# Morphometric solvation free energy of a convex solute in hard spheres

## Conventions and target

My solvent is a uniform, isotropic fluid of hard spheres of radius $R$, volume $v=4\pi R^3/3$, number density $\rho$, packing fraction $\eta=\rho v$ and pressure $p$, with $\beta=1/k_BT$. The solute is a hard convex body $K$ at fixed position and orientation. Solvent centres are excluded from $K_R$, the set of points within $R$ of $K$. In the thermodynamic limit Widom's insertion theorem gives

$$\beta\Delta G=-\ln P_0, \tag{1}$$

where $P_0$ is the probability that $K_R$ holds no centre in the pure solvent. This $\Delta G$ is the solute's excess chemical potential at infinite dilution, and also the change of grand potential at fixed solvent chemical potential.

I measure the geometry on $K$ itself, not on $K_R$. Besides its volume $V$ and area $A$ I need

$$C=\oint\tfrac12(k_1+k_2)\,dA,\qquad X=\oint k_1k_2\,dA=4\pi,$$

with principal curvatures $k_1,k_2$ counted positive on a sphere. Bodies with edges, and points, are limits of smooth bodies. The target is

$$\Delta G=pV+\sigma A+\kappa C+\bar\kappa X, \tag{2}$$

with coefficients independent of the solute. For a sphere of radius $a=xR$, where $C=4\pi a$, this reads

$$\beta\Delta G=w_3x^3+w_2x^2+w_1x+w_0, \tag{3}$$

$$w_3=\beta pv,\quad w_2=4\pi R^2\beta\sigma,\quad w_1=4\pi R\beta\kappa,\quad w_0=4\pi\beta\bar\kappa .$$

Both routes use a **large-solute condition**. A growing solute displaces bulk fluid of grand-potential density $-p$. I assume that boundary contributions grow more slowly than the volume, so $\Delta G/V\to p$.

Both also use the volume common to two spheres of radius $r$ whose centres are a distance $s\le 2r$ apart:

$$L(s,r)=2\int_{s/2}^{r}\pi(r^2-z^2)\,dz=\frac{\pi}{12}(4r+s)(2r-s)^2 .$$

## Route 1: integral geometry and a scaled particle

### The form

I impose three premises on $\Delta G$ as a function on compact convex bodies.

1. **Motion invariance:** translating or rotating $K$ leaves $\Delta G$ unchanged.
2. **Additivity:** $\Delta G(K\cup K')=\Delta G(K)+\Delta G(K')-\Delta G(K\cap K')$ whenever $K$, $K'$ and their union are convex.
3. **Continuity:** if bodies converge to $K$ in the Hausdorff metric, their values converge to $\Delta G(K)$.

Hadwiger's theorem states that in three dimensions any such function is a linear combination of $V$, $A$, $C$ and $X$. Under a dilation by $\lambda$ these scale as $\lambda^3$, $\lambda^2$, $\lambda$ and $1$. The large-solute condition therefore makes the coefficient of $V$ equal to $p$, which establishes (2).

### The surface and curvature coefficients

Since the coefficients do not depend on shape, I can find them from spheres. The exclusion radius is $r=R(1+x)$, and (1) remains meaningful for $-1<x<0$. There the cavity holds at most one centre, so $P_0$ is one minus the mean occupation, $1-\eta(1+x)^3$.

For $0<x<2/\sqrt3-1$ two centres fit but three do not. Inclusion–exclusion then adds the mean number of pairs:

$$P_0=1-\eta(1+x)^3+\frac{\rho^2}{2}\int_{2R}^{2r}4\pi s^2g(s)L(s,r)\,ds .$$

Here $g$ is the pair distribution function, with a finite contact value $g_c$. The interval has length $2Rx$ and $L$ vanishes quadratically at its upper end, so

$$P_0=1-\eta(1+x)^3+6\eta^2g_c\,x^3+o(x^3). \tag{4}$$

Thus $\Delta G$ and its first two derivatives are continuous at $x=0$. Matching (3) to $-\ln[1-\eta(1+x)^3]$ through order $x^2$ gives

$$w_0=-\ln(1-\eta),\qquad w_1=\frac{3\eta}{1-\eta},\qquad w_2=\frac{3\eta}{1-\eta}+\frac{9\eta^2}{2(1-\eta)^2}. \tag{5}$$

### The pressure

A solute with $x=1$ is another solvent particle. The solvent's excess chemical potential therefore obeys $\beta\mu_{\rm ex}=w_3+u$, where $u=w_0+w_1+w_2$. With primes for $d/d\eta$, the isothermal Gibbs–Duhem relation $dp=\rho\,d\mu$ becomes

$$w_3'=1+\eta\,(w_3'+u'),$$

the $1$ coming from the ideal part of $\mu$. From (5), $u'=(7+\eta+\eta^2)/(1-\eta)^3$, and so

$$w_3'=\frac{1+\eta u'}{1-\eta}=\frac{(1+2\eta)^2}{(1-\eta)^4}.$$

Integrating from $w_3(0)=0$, I obtain

$$w_3=\beta pv=\frac{\eta(1+\eta+\eta^2)}{(1-\eta)^3}. \tag{6}$$

Equations (5) and (6) are the coefficients of scaled-particle theory.

## Route 2: fundamental measure theory

### The form

Now I treat the solute as one species of a uniform, isotropic mixture of convex bodies with densities $\rho_i$. In such a mixture the scalar weighted densities of fundamental measure theory are

$$n_3=\sum_i\rho_iV_i,\quad n_2=\sum_i\rho_iA_i,\quad n_1=\sum_i\rho_i\frac{C_i}{4\pi},\quad n_0=\sum_i\rho_i\frac{X_i}{4\pi}.$$

My premise is that the excess Helmholtz free energy per volume, in units of $k_BT$, is a function $\Phi(n_0,n_1,n_2,n_3)$, the same for every composition. I write $\Phi_\alpha=\partial\Phi/\partial n_\alpha$. The solute's excess chemical potential follows from the chain rule:

$$\beta\Delta G=\left.\frac{\partial\Phi}{\partial\rho_K}\right|_{\rho_K\to0}=\Phi_3V+\Phi_2A+\Phi_1\frac{C}{4\pi}+\Phi_0\frac{X}{4\pi}. \tag{7}$$

At infinite dilution the derivatives are evaluated in the pure solvent, so they do not depend on $K$. With the large-solute condition this is (2), and

$$\beta p=\Phi_3,\qquad \beta\sigma=\Phi_2,\qquad \beta\kappa=\frac{\Phi_1}{4\pi},\qquad \beta\bar\kappa=\frac{\Phi_0}{4\pi}. \tag{8}$$

### Finding the free-energy density

I assume that $\Phi$ is a polynomial in $n_0,n_1,n_2$ with coefficients depending on $n_3$, and that it contains no further length. Since $n_\alpha$ has dimension $\text{length}^{\alpha-3}$ and $\Phi$ is an inverse volume,

$$\Phi=f_1(n_3)\,n_0+f_2(n_3)\,n_1n_2+f_3(n_3)\,n_2^3 .$$

The total number density is $n_0$, so thermodynamics gives $\beta p=n_0-\Phi+\sum_\alpha n_\alpha\Phi_\alpha$. I require the large-solute condition $\beta p=\Phi_3$ in every mixture, which yields

$$(1-n_3)\,\Phi_3=n_0+f_2\,n_1n_2+2f_3\,n_2^3 .$$

Changing the composition varies the $n_\alpha$ independently, so the three monomials separate:

$$(1-n_3)\frac{df_1}{dn_3}=1,\qquad (1-n_3)\frac{df_2}{dn_3}=f_2,\qquad (1-n_3)\frac{df_3}{dn_3}=2f_3 .$$

The solutions are $f_1=b_1-\ln(1-n_3)$, $f_2=b_2/(1-n_3)$ and $f_3=b_3/(1-n_3)^2$.

I fix the constants at low density, using the pure-solvent values $n_0=\rho$, $n_1=\rho R$, $n_2=4\pi R^2\rho$ and $n_3=\eta$. To first order in $\rho$, (1) is $\rho$ times the volume of $K_R$, which Steiner's formula gives as $V+AR+CR^2+v$. To the same order (7) is $b_1+\rho\,[V+b_2(AR+CR^2)+v]$. Hence $b_1=0$ and $b_2=1$.

For $b_3$ I use the virial series $\Phi=B_2\rho^2+\tfrac12B_3\rho^3+\dots$, in which the triangle of mutually overlapping spheres gives

$$B_3=\frac13\int_0^{2R}4\pi s^2L(s,2R)\,ds=10v^2 .$$

The $\rho^3$ coefficient of my $\Phi$ is $(\tfrac12+3+36\pi b_3)v^2$. Equating it to $5v^2$ gives $b_3=1/(24\pi)$, and I arrive at Rosenfeld's free-energy density for the uniform fluid:

$$\Phi=-n_0\ln(1-n_3)+\frac{n_1n_2}{1-n_3}+\frac{n_2^3}{24\pi(1-n_3)^2}. \tag{9}$$

### The coefficients

Differentiating (9),

$$\Phi_0=-\ln(1-n_3),\qquad \Phi_1=\frac{n_2}{1-n_3},\qquad \Phi_2=\frac{n_1}{1-n_3}+\frac{n_2^2}{8\pi(1-n_3)^2},$$

$$\Phi_3=\frac{n_0}{1-n_3}+\frac{n_1n_2}{(1-n_3)^2}+\frac{n_2^3}{12\pi(1-n_3)^3}.$$

In the pure solvent $\Phi_0$, $R\Phi_1$ and $4\pi R^2\Phi_2$ are the $w_0$, $w_1$ and $w_2$ of (5). The last derivative gives

$$v\Phi_3=\frac{\eta}{1-\eta}+\frac{3\eta^2}{(1-\eta)^2}+\frac{3\eta^3}{(1-\eta)^3},$$

which sums to (6). Rosenfeld's $\Phi$ thus reproduces all four scaled-particle coefficients.

## A sphere at packing fraction 0.38

Either route gives $\beta pR^3$ = 0.580, $\beta\sigma R^2$ = 0.281, $\beta\kappa R$ = 0.146 and $\beta\bar\kappa$ = 0.0380. The terms of (2), in units of $k_BT$, are:

| $a/R$ | $pV$ | $\sigma A$ | $\kappa C$ | $\bar\kappa X$ | $\Delta G$ |
|---|---|---|---|---|---|
| 1 | 2.43 | 3.53 | 1.84 | 0.48 | 8.28 |
| 2 | 19.44 | 14.12 | 3.68 | 0.48 | 37.72 |
| 5 | 303.82 | 88.23 | 9.19 | 0.48 | 401.72 |

The first row is the solvent's own excess chemical potential. The volume term overtakes the area term at $a/R=w_2/w_3$ = 1.45.

Each of the four terms is the largest over its own range of radii, as the logarithmic plot of the terms and their sum against $a/R$ at $\eta$ = 0.38 shows. The constant $\bar\kappa X$ leads below $a/R$ = 0.26, then $\kappa C$ up to 0.52, then $\sigma A$ up to the marked crossing. Beyond it the sum approaches $pV$ slowly: at $a/R$ = 5 the volume term still supplies only 76% of $\Delta G$.

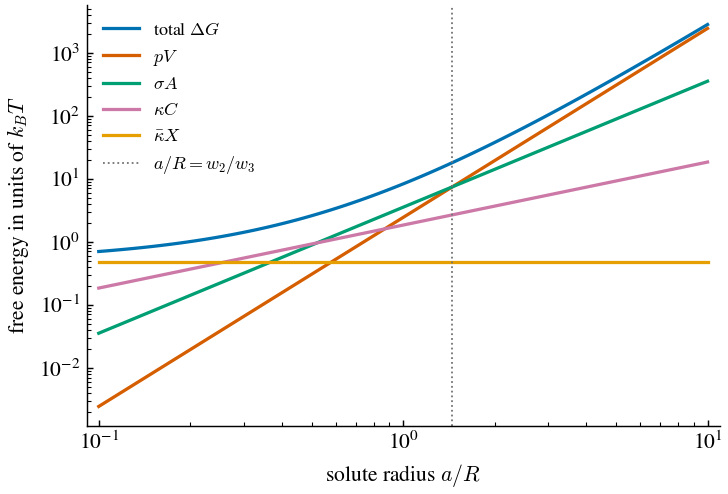

## What each route assumes

**Route 1** makes its premises about the dependence on solute shape, in one fixed solvent. Invariance, additivity and continuity give the form without reference to the solvent's interactions. Hard spheres enter through the values: I need the small-cavity probability, a finite contact value, and the identity of the $x=1$ solute with a solvent particle. The Gibbs–Duhem integration further assumes a single fluid phase from zero density up to $\eta$.

**Route 2** makes its premise about the dependence on composition. The free energy of a uniform, isotropic mixture depends on four sums, and additivity of $\Delta G$ is then a consequence of (7). The values need the polynomial ansatz, the large-solute condition at every composition, Steiner's formula and $B_3$. Neither Hadwiger's theorem nor the small-cavity probability enters.

**Both** assume a hard convex solute at infinite dilution and the large-solute condition. Both make $\Delta G$ a single cubic for all $x\ge0$, a consequence I can test against the hard-sphere fluid itself.

At low density $g-1$ is $-1$ for $s<2R$ and zero beyond. With $t=1+x\ge1$, the cumulant expansion of (1) is

$$\beta\Delta G=\eta t^3+\frac{\rho^2}{2}\int_0^{2R}4\pi s^2L(s,Rt)\,ds+O(\eta^3)=\eta t^3+\eta^2\left(4t^3-\tfrac92t^2+1\right)+O(\eta^3).$$

Expanding (3) with (5) and (6) gives the same two terms, so the result is correct through $\eta^2$ for spheres of any radius.

At the next order I use (4). With $q=\eta/(1-\eta)$, the $x^3$ coefficient of $-\ln P_0$ just above $x=0$ is

$$q+9q^2+9q^3-\frac{6\eta^2g_c}{1-\eta}.$$

The virial theorem $\beta p/\rho=1+4\eta g_c$, with $B_2=4v$ and $B_3=10v^2$, gives $g_c=1+\tfrac52\eta+O(\eta^2)$. The coefficient is therefore $\eta+4\eta^2+7\eta^3+\dots$, whereas the large-solute condition demands $\beta pv=\eta+4\eta^2+10\eta^3+\dots$ at large $x$. One cubic cannot have both. The premises of each route therefore define a model of the hard-sphere fluid: the two models coincide, for spherical solutes they depart from that fluid at order $\eta^3$, and the tabulated values are theirs.